Hydrogen s functions of CH₄ expanded about carbon

Problem

Place carbon at the origin and four hydrogens at A u_k (k = 1, …, 4). The unit vectors are tetrahedral: u_j·u_k = −1/3 for j ≠ k. Write the electron position as r n, with n a unit vector. A hydrogen in direction u carries the normalised s Gaussian

g = N exp(−a|r n − A u|²), N = (2a/π)^(3/4).

The model has an assumed bond length A = 1.1 Å and three assumed exponents, a = 1, 4 and 16 Å⁻², treated separately.

(a) Expand g in spherical harmonics about carbon.
(b) Find the weight w_l of angular momentum l in the squared norm, and the smallest cutoff L that discards a weight of at most 0.001.
(c) Find the weights in the normalised sum of the four hydrogen functions.

Solution

(a) Since |r n − A u|² = r² + A² − 2Ar n·u, the angular dependence is exp(zt), with the dimensionless variables z = 2aAr and t = n·u. Orthogonality of the Legendre polynomials P_l gives

exp(zt) = Σ_l (2l+1) i_l(z) P_l(t),  (1)

where l runs from 0 to ∞ and

i_l(z) = ½ ∫₋₁¹ exp(zt) P_l(t) dt = √(π/(2z)) I_(l+1/2)(z)

is the modified spherical Bessel function of the first kind. For orthonormal spherical harmonics, with m = −l, …, l, the addition theorem reads (2l+1) P_l(n·u) = 4π Σ_m Y_lm(n) Y_lm*(u). Hence

g = Σ_lm R_l(r) Y_lm(n) Y_lm*(u),
R_l(r) = 4πN exp(−a(r² + A²)) i_l(2aAr).  (2)

Both N and R_l have the unit Å^(−3/2).

(b) Consider two such Gaussians with equal a and A, in directions u and u′, and now let t = u·u′. Equation (2), orthonormality and the addition theorem give their overlap as

S(t) = Σ_l w_l P_l(t), w_l = [(2l+1)/(4π)] ∫₀^∞ R_l² r² dr.  (3)

The Gaussian product theorem gives the same overlap as

S(t) = exp(−aA²|u − u′|²/2) = exp(−x) exp(xt), x = aA².

Expanding this with (1) and comparing coefficients yields

w_l = (2l+1) exp(−x) i_l(x).  (4)

Because P_l(1) = 1 and P_l′(1) = l(l+1)/2, the value and slope of S at t = 1 give Σ w_l = 1 and Σ l(l+1) w_l = 2x. The root-mean-square angular momentum about carbon is therefore ħA√(2a).

The recurrence (2l+1) i_l = x(i_(l−1) − i_(l+1)) makes the discarded weight telescope:

T_L = Σ_(l>L) w_l = x exp(−x) [i_L(x) + i_(L+1)(x)].  (5)

For the middle exponent, x = 4 Å⁻² × (1.1 Å)² = 4.84 and w_0 = [1 − exp(−2x)]/(2x) = 0.103. Equations (4) and (5) give:

a (Å⁻²) | 1 | 4 | 16
x | 1.21 | 4.84 | 19.36
A√(2a) | 1.56 | 3.11 | 6.22
w_0 | 0.376 | 0.103 | 0.0258
w_1 | 0.416 | 0.246 | 0.0735
w_2 | 0.161 | 0.262 | 0.110
Smallest L | 4 | 8 | 16
T_L | 9.70 × 10⁻⁴ | 7.56 × 10⁻⁴ | 7.96 × 10⁻⁴

Across these cases, quadrupling a doubles the cutoff, in proportion to A√a.

The exponent a varies continuously in the plot, which shows on logarithmic axes the smallest cutoff L with T_L ≤ 0.001 at fixed A = 1.1 Å. The cutoff climbs in unit steps and runs roughly parallel to A√(2a), the root-mean-square angular momentum in units of ħ. At the three tabulated exponents it is 2.6 times that value.

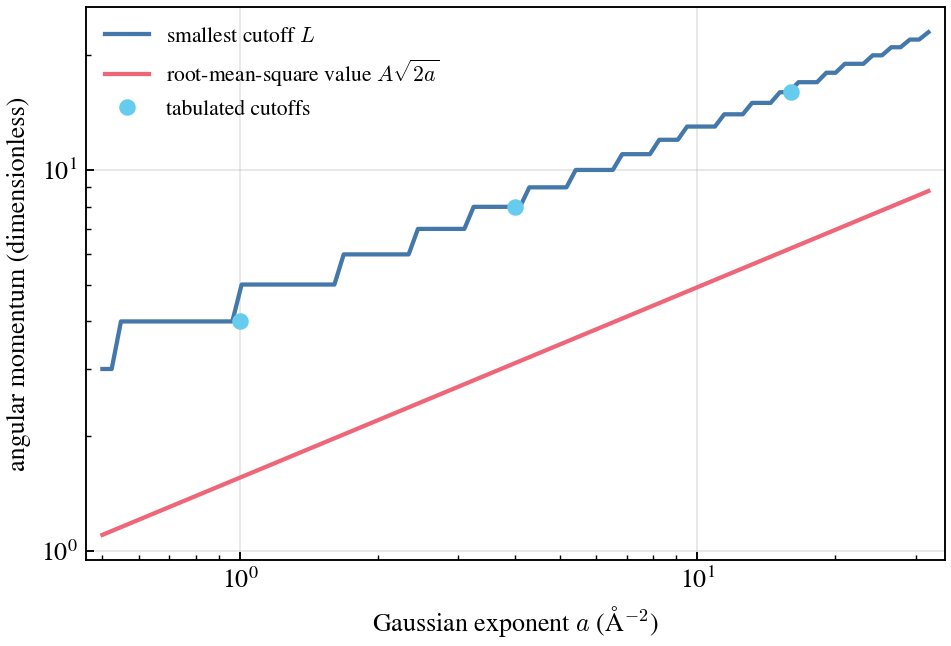

(c) The squared norm of g₁ + g₂ + g₃ + g₄ contains four terms with t = 1 and twelve with t = −1/3, totalling 4[1 + 3 exp(−4x/3)]. By (3), angular momentum l contributes 4w_l[1 + 3P_l(−1/3)], so its weight is

W_l = w_l [1 + 3P_l(−1/3)] / [1 + 3 exp(−4x/3)].

For l = 0 to 5 the bracket in the numerator equals 4, 0, 0, 20/9, 28/27 and 0. The l = 1, 2 and 5 waves thus cancel, and the first three surviving weights are:

a (Å⁻²) | 1 | 4 | 16
W_0 | 0.943 | 0.411 | 0.103
W_3 | 0.0531 | 0.430 | 0.292
W_4 | 0.00422 | 0.115 | 0.142